# Power transmission of a Gaussian beam with two-photon absorption

Two-photon absorption needs two photons at the same place and time, so the intensity $I$ falls with depth $z$ as $dI/dz=-\beta I^2$, where $\beta$ is the two-photon coefficient. Equivalently, $1/I$ grows by the same amount, $\beta L$, everywhere across a sample of thickness $L$. Bright light starts with a small $1/I$, so that addition changes it most.

Let a Gaussian beam enter with intensity $I_0$ on its axis and $uI_0$ at radius $r$. If the sample is thin enough that light doesn't move sideways, and nothing else absorbs, each radius transmits the fraction

$$\frac{I(r,L)}{I(r,0)}=\frac{1}{1+qu},\qquad q=\beta I_0L.$$

The three curves differ only in $q$. Each starts at 1, in the faint outskirts of the beam, with slope $-q$. Each ends at $1/(1+q)$, on the axis, so the right edge of the plot tells you $q$.

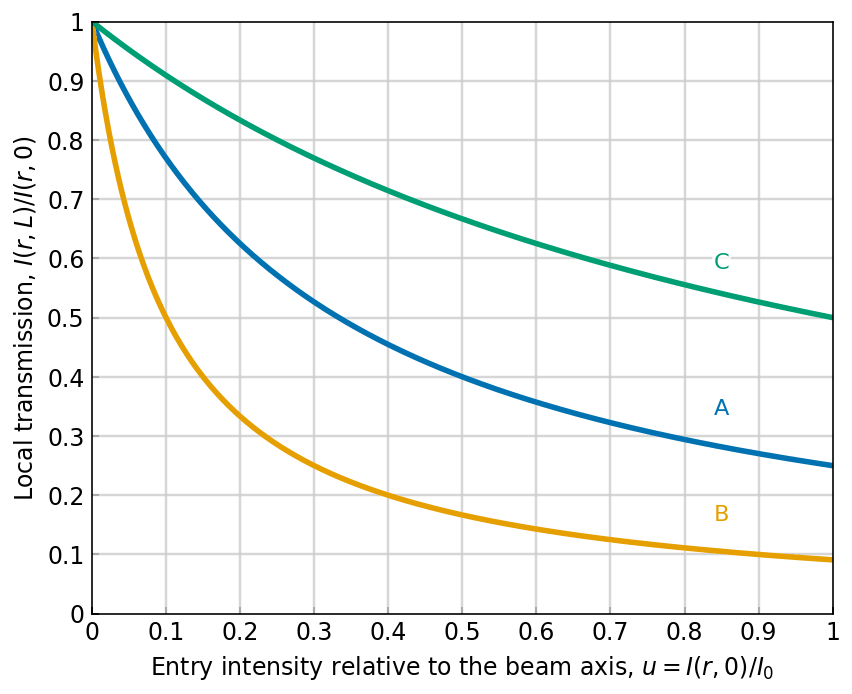

A power meter collects all radii together. How much does it receive?

In a Gaussian beam, $r^2$ varies as $-\ln u$, so the ring between $u$ and $u+du$ has an area proportional to $du/u$. Multiplying by the intensity, $uI_0$, cancels the $u$: equal steps along the horizontal axis carry equal input power. The transmitted fraction of the total power is therefore the area under the curve, and each grid square is worth 1% of the input.

Try the blue curve, A. Read its height at $u=0.1$, 0.3, 0.5, 0.7 and 0.9, and average the five readings. You should get about 0.46, close to the exact area, $\ln(1+q)/q$, and nearly twice the transmission on the axis.

The area also shows where the surviving light comes from. Under the orange curve, B, the whole area is about 0.24. The leftmost column, up to $u=0.1$, contributes about 0.07 of that. The dimmest tenth of the input power thus supplies more than a quarter of the output.